# Unbound anions in semilocal functionals

## Premises and conventions

I want the condition under which a semilocal functional binds a whole extra electron to a neutral molecule, and the state it prefers when that condition fails. I use Hartree atomic units and fixed nuclei of total charge $Z$. All potentials vanish at infinity, so an electron at rest far from the molecule has zero energy. The neutral molecule has $Z$ electrons. I add a fraction $f$ of an electron, $0\le f\le1$, to its lowest empty spin orbital $\varphi$, and I write $\rho=|\varphi|^2$.

**P1. The functional.** For orthonormal spin orbitals $\varphi_i$ with occupations $w_i$ and density $n=\sum_i w_i|\varphi_i|^2$, the energy is

$$E=\sum_i w_i\langle\varphi_i|-\tfrac12\nabla^2|\varphi_i\rangle+\int v_{\rm ext}\,n\,d^3r+\frac12\iint\frac{n(\mathbf r)\,n(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r'+E_{\rm xc}.\tag{1}$$

Semilocal means that the energy density of $E_{\rm xc}$ at a point is a function of the spin densities and their gradients at that point. I take its magnitude to be bounded by a constant times $n^{4/3}$. The Kohn–Sham operator for spin $\sigma$ is

$$h=-\tfrac12\nabla^2+v_s,\qquad v_s=v_{\rm ext}+v_{\rm H}+v_{\rm xc},\qquad v_{\rm xc}=\frac{\delta E_{\rm xc}}{\delta n_\sigma},\tag{2}$$

where $v_{\rm H}$ is the electrostatic potential energy of an electron in the field of $n$.

**P2. A compact orbital space.** I first confine the orbitals to a fixed, finite-dimensional space $\mathcal B$ of functions that decay exponentially away from the molecule. With $P$ the projector on $\mathcal B$, the orbitals are self-consistent solutions of $Ph\varphi_i=\varepsilon_i\varphi_i$ and are differentiable in $f$. I call the resulting energy $E(f)$ and the eigenvalue of the frontier orbital $\varepsilon(f)$. That orbital remains the highest occupied one (HOMO) for $0<f\le1$.

**P3. A short-ranged exchange-correlation potential.** For these exponentially decaying densities, $r\,v_{\rm xc}\to0$ as $r\to\infty$. In Step 7 I verify this for local exchange, and for gradient-corrected exchange with a spherical density tail.

**P4. Constant positive curvature.** The slope $d\varepsilon/df$ is a constant $C>0$. I use this premise in Steps 3 to 5 and replace it by a weaker one in Step 6.

The $\Delta$SCF electron affinity is the difference of two self-consistent energies,

$$A=E(0)-E(1),$$

and is positive when the confined anion lies below the neutral molecule. Both $A$ and $C$ are properties of the functional together with the chosen space $\mathcal B$.

## Step 1. The level is the slope of the energy

The energy depends on $f$ explicitly, through the occupation, and implicitly, through the orbitals. Differentiating (1) at fixed orbitals gives the kinetic energy of $\varphi$ plus $\int v_s\rho\,d^3r$, which is $\langle\varphi|h|\varphi\rangle=\varepsilon$. Varying an orbital gives $\delta E/\delta\varphi_i^*=w_ih\varphi_i$. With a dot for $d/df$, the chain rule reads

$$\frac{dE}{df}=\varepsilon+\sum_i w_i\left(\langle\dot\varphi_i|h|\varphi_i\rangle+\langle\varphi_i|h|\dot\varphi_i\rangle\right).$$

Since $\mathcal B$ is fixed, $\dot\varphi_i$ lies in $\mathcal B$, and P2 lets me replace $h$ by $\varepsilon_i$ in each term. The bracket becomes $\varepsilon_i\,d\langle\varphi_i|\varphi_i\rangle/df$, which vanishes because the orbitals stay normalised. What remains is Janak's theorem,

$$\frac{dE}{df}=\varepsilon(f).\tag{3}$$

Integrating from the neutral molecule to the anion,

$$A=-\int_0^1\varepsilon(f)\,df.\tag{4}$$

Thus $A$ measures the level averaged over the filling, whereas the HOMO of the anion, $\varepsilon(1)$, is the level at the end of the filling. A negative average is compatible with a positive end value if the level rises with $f$.

## Step 2. The origin of the curvature

To see what moves the level, I freeze the orbitals, so that the density is that of the neutral molecule plus $f\rho$. The kinetic and external terms of (1) are then linear in $f$. The Hartree term contains $\tfrac12Jf^2$, where

$$J=\iint\frac{\rho(\mathbf r)\,\rho(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r'>0$$

is the repulsion of the added charge with itself.

For local exchange I have $E_{\rm x}=-c_{\rm x}\sum_\sigma\int n_\sigma^{4/3}\,d^3r$ with $c_{\rm x}=\tfrac34(6/\pi)^{1/3}$. Each derivative with respect to $f$ brings down a factor $\rho$ in the spin channel of $\varphi$, so that

$$\left.\frac{d^2E}{df^2}\right|_{\rm frozen}=J-\frac49\,c_{\rm x}\int n_\sigma^{-2/3}\rho^2\,d^3r.\tag{5}$$

The second term contains the whole spin density $n_\sigma$. Its magnitude decreases when more electrons of the same spin overlap $\varphi$, while $J$ is unchanged, so the two terms do not cancel identically.

Fock exchange, in contrast, contains the exchange of $\varphi$ with itself, $-\tfrac12Jf^2$, and its other terms are constant or linear in $f$. It cancels the quadratic Hartree term and leaves no frozen-orbital curvature. I can therefore read (5) as the part of the self-repulsion that local exchange fails to remove.

## Step 3. The parabola and its minimum

By P4, $\varepsilon(f)=\varepsilon(0)+Cf$. Inserting this in (4) gives $A=-\varepsilon(0)-C/2$, and eliminating $\varepsilon(0)$ gives

$$\varepsilon(f)=-A+C\left(f-\tfrac12\right).\tag{6}$$

I integrate once more, using (3):

$$E(f)=E(0)-Af-\frac C2\,f(1-f).\tag{7}$$

The first two terms are the straight line between the integer energies. That line is the energy of a statistical mixture of neutral molecule and anion with weights $1-f$ and $f$. By the theorem of Perdew, Parr, Levy and Balduz, the ground-state energy of the many-electron problem follows such a line when the integer energies are convex in the electron number. The last term of (7) is the delocalisation error: it vanishes at both integers and lowers the energy at every fractional filling between them.

Setting (6) to zero locates the stationary point,

$$f^*=\frac12+\frac AC,\tag{8}$$

and completing the square turns (7) into

$$E(f)=E(0)-\frac C2f^{*2}+\frac C2\,(f-f^*)^2.$$

Since $C>0$, this point is a minimum. At the anion, (6) gives

$$\varepsilon(1)=\frac C2-A=C\,(1-f^*).\tag{9}$$

The three statements $A<C/2$, $f^*<1$ and $\varepsilon(1)>0$ are therefore equivalent. On the interval $0\le f\le1$ there are three cases.

| Condition | Lowest energy at | HOMO of the confined anion |
|---|---|---|
| $A\ge C/2$ | $f=1$ | negative, or zero at equality |
| $-C/2<A<C/2$ | $f=f^*$ | positive |
| $A\le-C/2$ | $f=0$ | positive |

## Step 4. A fractional minimum means an unbound anion

So far $f$ has labelled systems with different numbers of electrons. I still have to show that the anion, with its fixed $Z+1$ electrons, can reach the energy $E(f)$ for $f<1$ once I lift the confinement.

I choose a smooth normalised function $\chi$ that vanishes outside the shell $1<r<2$, and I scale it:

$$\chi_L(\mathbf r)=L^{-3/2}\chi(\mathbf r/L).$$

This is a normalised cloud at a distance of order $L$, with the spin of $\varphi$. I take the self-consistent orbitals at filling $f$ and replace the frontier orbital by

$$\psi_L=\sqrt f\,\varphi+\sqrt{1-f}\,\chi_L,$$

which I occupy with one whole electron. The orbitals in $\mathcal B$ are exponentially small where $\chi_L$ is nonzero. All overlaps and cross terms, and the corrections needed to restore orthonormality, therefore vanish as $L\to\infty$. The trial state has integer occupations and $Z+1$ electrons, of which $1-f$ are in the cloud.

I now take the contributions of the cloud to (1) in turn.

- Its kinetic energy contains two derivatives and scales as $L^{-2}$.
- Its Coulomb energy with itself scales as $L^{-1}$, and its Coulomb energy with the nuclei and the compact density is at most of that order.
- Its exchange-correlation energy is bounded, by P1, by a constant times $\int n^{4/3}d^3r$ over $r>L$. This scales as $(L^{-3})^{4/3}L^3=L^{-1}$.

For $r<L$ the density tends to that of the solution at filling $f$. A semilocal energy density there takes no account of the charge outside, so it tends to its value in that solution. Hence

$$\lim_{L\to\infty}E[\psi_L]=E(f),\qquad 0\le f\le1.\tag{10}$$

By the variational principle, the unconfined anion has an energy no higher than the minimum of $E(f)$ on this interval. Moving a small charge $\delta$ into the cloud changes the energy by $E(1-\delta)-E(1)=-\varepsilon(1)\,\delta+O(\delta^2)$. A confined anion with a positive HOMO is therefore unstable against the loss of charge.

I call the whole electron bound when its level lies below zero, so that moving charge to infinity costs energy. By (9), **a whole extra electron binds only if $A>C/2$**, with $A=C/2$ as the marginal case. For a straight-line energy, $C=0$, the condition would be $A>0$. In the window $0<A<C/2$ the confined anion lies below the neutral molecule and is nevertheless unbound. Among the trial states of (10), the lowest keeps $f^*$ on the molecule and sends $1-f^*$ to infinity. Its frontier level is $\varepsilon(f^*)=0$, equal to the energy of the remote charge.

## Step 5. The effect on the energy difference

The energy released by the escape follows from the completed square and (9):

$$\Delta=E(1)-E(f^*)=\frac C2\,(1-f^*)^2=\frac{\varepsilon(1)^2}{2C}.\tag{11}$$

If I use the escaped state in place of the confined anion and keep $E(0)$ as the reference, the affinity becomes

$$A_{\rm esc}=E(0)-E(f^*)=\frac{(A+C/2)^2}{2C}=A+\Delta.\tag{12}$$

I now have three measures of the affinity. The confined $\Delta$SCF value $A$ receives nothing from the last term of (7), because that term vanishes at both integers. The eigenvalue estimate $-\varepsilon(1)$ lies below $A$ by $C/2$. The escaped value $A_{\rm esc}$ lies above $A$ by $\Delta$, which is of second order in the positive HOMO energy.

The ratio of the two shifts is

$$\frac{\Delta}{C/2}=(1-f^*)^2.$$

In the window $0<A<C/2$, equation (8) gives $\tfrac12<f^*<1$, so the ratio is below $\tfrac14$. In that window the eigenvalue estimate has the opposite sign to $A$, while the energy difference keeps its sign and moves by less than a quarter as much. In this sense the $\Delta$SCF affinity survives the loss of binding.

## Step 6. Curvature that varies with filling

I replace P4 by the weaker premise that $C(f)=d\varepsilon/df$ is continuous and satisfies $0<C_-\le C(f)\le C_+$. Integrating (4) by parts gives $-A=\varepsilon(1)-\int_0^1fC(f)\,df$, that is,

$$\varepsilon(1)=-A+\int_0^1f\,C(f)\,df.\tag{13}$$

The derivation of (10) did not use P4, so the binding condition becomes $A>\int_0^1fC(f)\,df$. For constant curvature the integral is $C/2$, as before.

If $\varepsilon(0)<0<\varepsilon(1)$, the level rises monotonically through a single zero $f^*$. I can then use $\varepsilon$ as the integration variable, with $df=d\varepsilon/C$:

$$\Delta=\int_{f^*}^1\varepsilon\,df=\int_0^{\varepsilon(1)}\frac{\varepsilon\,d\varepsilon}{C},\qquad\frac{\varepsilon(1)^2}{2C_+}\le\Delta\le\frac{\varepsilon(1)^2}{2C_-}.\tag{14}$$

The released energy is still of second order in $\varepsilon(1)$.

## Step 7. The potential and its Coulomb barrier

Far from the molecule, the multipole expansion gives $v_{\rm ext}=-Z/r+O(r^{-2})$ and $v_{\rm H}=(Z+f)/r+O(r^{-2})$. The Hartree potential includes the field of the added charge itself, so the sum is $f/r+O(r^{-2})$.

For local exchange, $v_{\rm x}=-\tfrac43c_{\rm x}n_\sigma^{1/3}=-(6n_\sigma/\pi)^{1/3}$. This decays exponentially with the density and satisfies P3.

For gradient-corrected exchange I drop the spin index and write the energy density as $e=-c_{\rm x}n^{4/3}F(s)$, with $s=|\nabla n|/n^{4/3}$. I assume that $F$, $sF'$ and $s^2F''$ are bounded. In a spherical, decreasing tail, $\nabla n$ points along $-\hat{\mathbf r}$, and

$$\frac{\partial e}{\partial n}=-\tfrac43c_{\rm x}n^{1/3}(F-sF'),\qquad\frac{\partial e}{\partial\nabla n}=c_{\rm x}F'\,\hat{\mathbf r}.$$

The potential is the first expression minus the divergence of the second, and that divergence is $c_{\rm x}(2F'/r+F''\,ds/dr)$. I introduce the logarithmic slope $q=-d\ln n/dr$ and its radial derivative $q'$. Then $s=q\,n^{-1/3}$ and $ds/dr=s\,(q/3+q'/q)$, which gives

$$v_{\rm x}=-c_{\rm x}n^{1/3}\left[\frac43(F-sF')+\frac{2sF'}{qr}+\left(\frac13+\frac{q'}{q^2}\right)s^2F''\right].\tag{15}$$

For a tail that is a power of $r$ times a decaying exponential, $q$ tends to a positive constant and $q'$ tends to zero. The bracket is bounded, so $v_{\rm x}$ vanishes at least as fast as $n^{1/3}$ and again satisfies P3.

With P3, nothing cancels the electrostatic monopole:

$$\lim_{r\to\infty}r\,v_s(\mathbf r)=f,\qquad\text{so that}\quad v_s\simeq+\frac1r\quad\text{for the anion}.\tag{16}$$

With Fock exchange, the self-exchange term acts on $\varphi$ as the potential $-f\int\rho(\mathbf r')\,d^3r'/|\mathbf r-\mathbf r'|$, whose tail is $-f/r$. The exchange terms with other orbitals involve overlap densities that integrate to zero by orthogonality, and these carry no monopole. The coefficient of $1/r$ is then zero, as befits an electron leaving a neutral molecule. The repulsive tail (16) and the term $J$ in the curvature (5) thus have the same source, the uncancelled field of the added charge acting on itself.

The tail also determines the surroundings of a positive level. Since $\varepsilon(1)$ is the mean of $v_s$ in the orbital plus a positive kinetic energy, there is an inner region where $v_s<\varepsilon(1)$. Suppose that $v_s=1/r$ beyond some radius $R$, and that $0<\varepsilon(1)<1/R$. Then the shell

$$R<r<r_{\rm t},\qquad r_{\rm t}=\frac1{\varepsilon(1)}=\frac1{C/2-A},$$

is classically forbidden, where the last form uses P4. Beyond $r_{\rm t}$ the motion is allowed again, out to infinity. The positive HOMO sits behind a Coulomb barrier. The state remains localised in the calculation because $\mathcal B$ contains no function like the remote cloud $\chi_L$, and (10) shows that admitting such functions lowers the energy.

## Numerical illustration: a model of OH⁻

The hydroxide ion has total nuclear charge $8+1=9$ and ten electrons. I model it as a spherical system with a rigid core and an outer $p$ shell. The core comprises the nuclei and four electrons. It acts through a fixed spherical potential that equals $-5/r$ beyond an assumed radius of 2 bohr. The shell holds three spin-up and $2+f$ spin-down electrons, treated with the Hartree term and local exchange, without correlation. All numbers below belong to this model.

The space $\mathcal B$ consists of three $p$ functions per spin, with radial factor $re^{-\zeta r}$ and an assumed exponent $\zeta$ = 1 bohr⁻¹. Each spin-down orbital has occupation $(2+f)/3$, which keeps the density spherical. The three share one eigenvalue and each receives $df/3$, so (3) holds unchanged. Step 4 carries over when each is mixed with a cloud of its own angular form, with weights $(2+f)/3$ and $(1-f)/3$.

The spherical density per electron is

$$\rho(r)=\frac{\zeta^5}{3\pi}\,r^2e^{-2\zeta r}.$$

By the shell theorem its potential is $V_\rho=r^{-1}\int_0^r4\pi t^2\rho\,dt+\int_r^\infty4\pi t\rho\,dt$. With $x=2\zeta r$, the two integrals sum to

$$V_\rho(r)=\frac1r\left[1-e^{-x}\left(1+\frac{3x}4+\frac{x^2}4+\frac{x^3}{24}\right)\right].\tag{17}$$

Integrating $\rho V_\rho$ term by term gives

$$J=\frac\zeta{12}\left(6-\frac38-\frac9{16}-\frac{15}{32}-\frac{15}{64}\right)=\frac{93}{256}\,\zeta.$$

The exchange integral is a gamma function,

$$K=c_{\rm x}\int\rho^{4/3}d^3r=4\pi c_{\rm x}(3\pi)^{-4/3}\,\Gamma\!\left(\tfrac{17}3\right)\left(\tfrac38\right)^{17/3}\zeta.$$

These evaluate to $J$ = 9.89 eV and $K$ = 4.23 eV. The Hartree energy of the shell is $\tfrac12J(5+f)^2$ and its spin-down exchange energy is $-K(2+f)^{4/3}$, so

$$E(f)-E(0)=bf+\tfrac12Jf^2-K\left[(2+f)^{4/3}-2^{4/3}\right].\tag{18}$$

Here $b$ is the sum of the kinetic energy per electron, the mean core potential and $5J$. I fix the inner part of the core potential by requiring an assumed $\Delta$SCF affinity $A$ = 2 eV. By (18) this means $b=-A-J/2+K(3^{4/3}-2^{4/3})$. Differentiating,

$$\varepsilon(f)=b+Jf-\tfrac43K(2+f)^{1/3},\qquad C(f)=J-\tfrac49K(2+f)^{-2/3}.\tag{19}$$

The curvature rises from $C_-$ = 8.70 eV at $f=0$ to $C_+$ = 8.98 eV at $f=1$, so the premise of Step 6 holds. For the parabola I use its mean,

$$C=\varepsilon(1)-\varepsilon(0)=J-\tfrac43K\left(3^{1/3}-2^{1/3}\right),$$

which is 8.86 eV. The table sets the results of Steps 3 to 5 beside those obtained directly from (18) and (19).

| Quantity | Parabola | Full model |
|---|---|---|
| Affinity needed for binding (eV) | 4.43 | 4.45 |
| $\varepsilon(0)$ (eV) | −6.43 | −6.41 |
| $\varepsilon(1)$ (eV) | 2.43 | 2.45 |
| Retained fraction $f^*$ | 0.726 | 0.726 |
| Released energy $\Delta$ (eV) | 0.3329 | 0.3353 |
| $A_{\rm esc}$ (eV) | 2.33 | 2.34 |

The assumed affinity is positive but below the binding threshold in both columns. The released energy of the full model lies between the bounds (14), which are 0.3346 eV and 0.3454 eV.

Outside the core, an electron of the confined anion moves in the potential

$$v_s(r)=-\frac5r+6V_\rho(r)-\left(\frac{18\rho(r)}\pi\right)^{1/3},\tag{20}$$

whose tail is $+1/r$, as (16) requires. It has a maximum of 3.13 eV at $r$ = 6.28 bohr, above the HOMO at 2.45 eV. The potential exceeds the level between 4.26 and 10.7 bohr, a range that lies entirely outside the core, and the pure Coulomb tail would put the outer turning point at $r_{\rm t}$ = 11.1 bohr. Of the orbital's charge, 93 per cent lies inside the inner edge of this barrier.

The confined model anion thus lies 2 eV below the neutral molecule, yet has a positive HOMO behind a Coulomb barrier. When remote functions are admitted, it lowers its energy by shedding 0.27 of an electron. This raises the energy-difference affinity by 0.34 eV, whereas the eigenvalue estimate $-\varepsilon(1)$ misses $A$ by 4.45 eV and has the opposite sign.

The binding condition of Step 4 can be read from the model energy (18), which I plot against $f$ at fixed $\zeta$ = 1 bohr⁻¹ for three affinities set by the core potential. For the assumed $A$ = 2 eV the energy sags below the straight line between the integers and reaches its minimum at $f^*$ = 0.726, lower than the confined anion by $\Delta$ = 0.34 eV. At the threshold, $A$ = 4.45 eV, the minimum has moved to $f=1$, and for $A$ = 6 eV the energy is still falling there, so the whole electron binds.

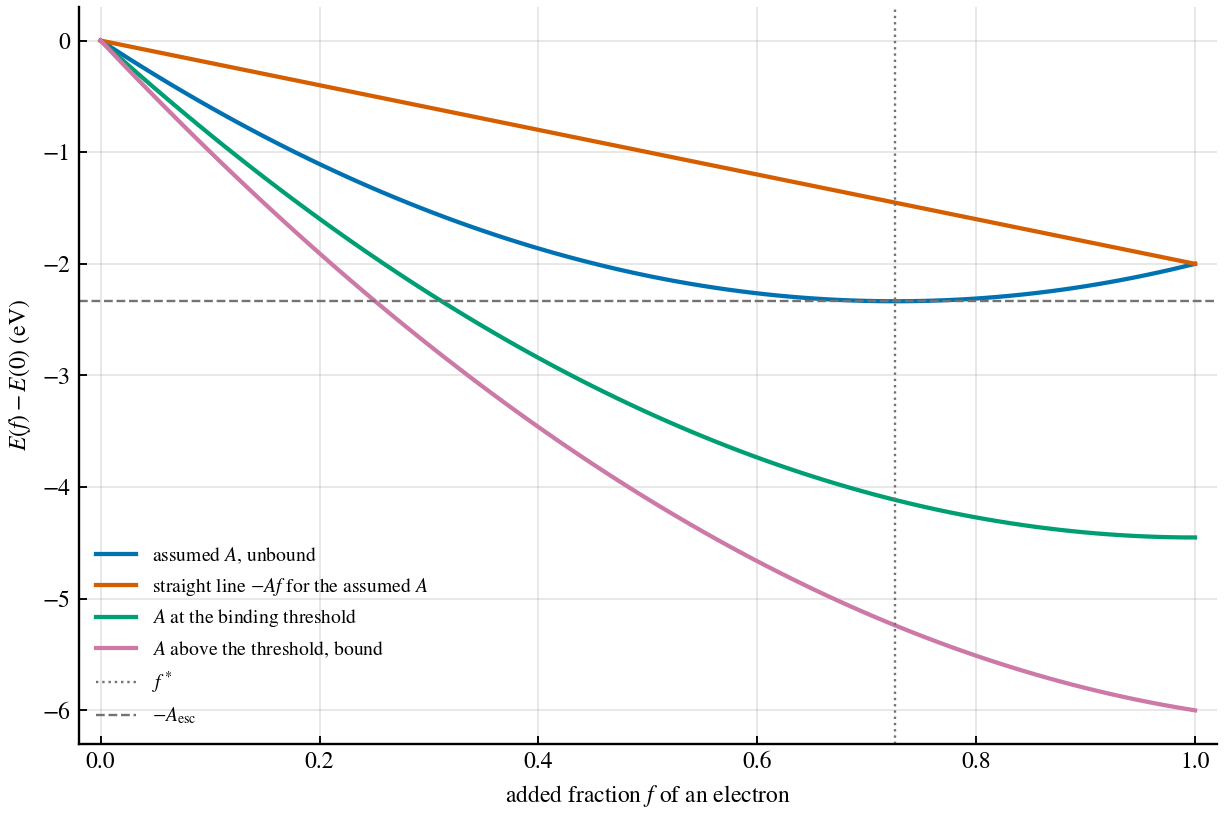

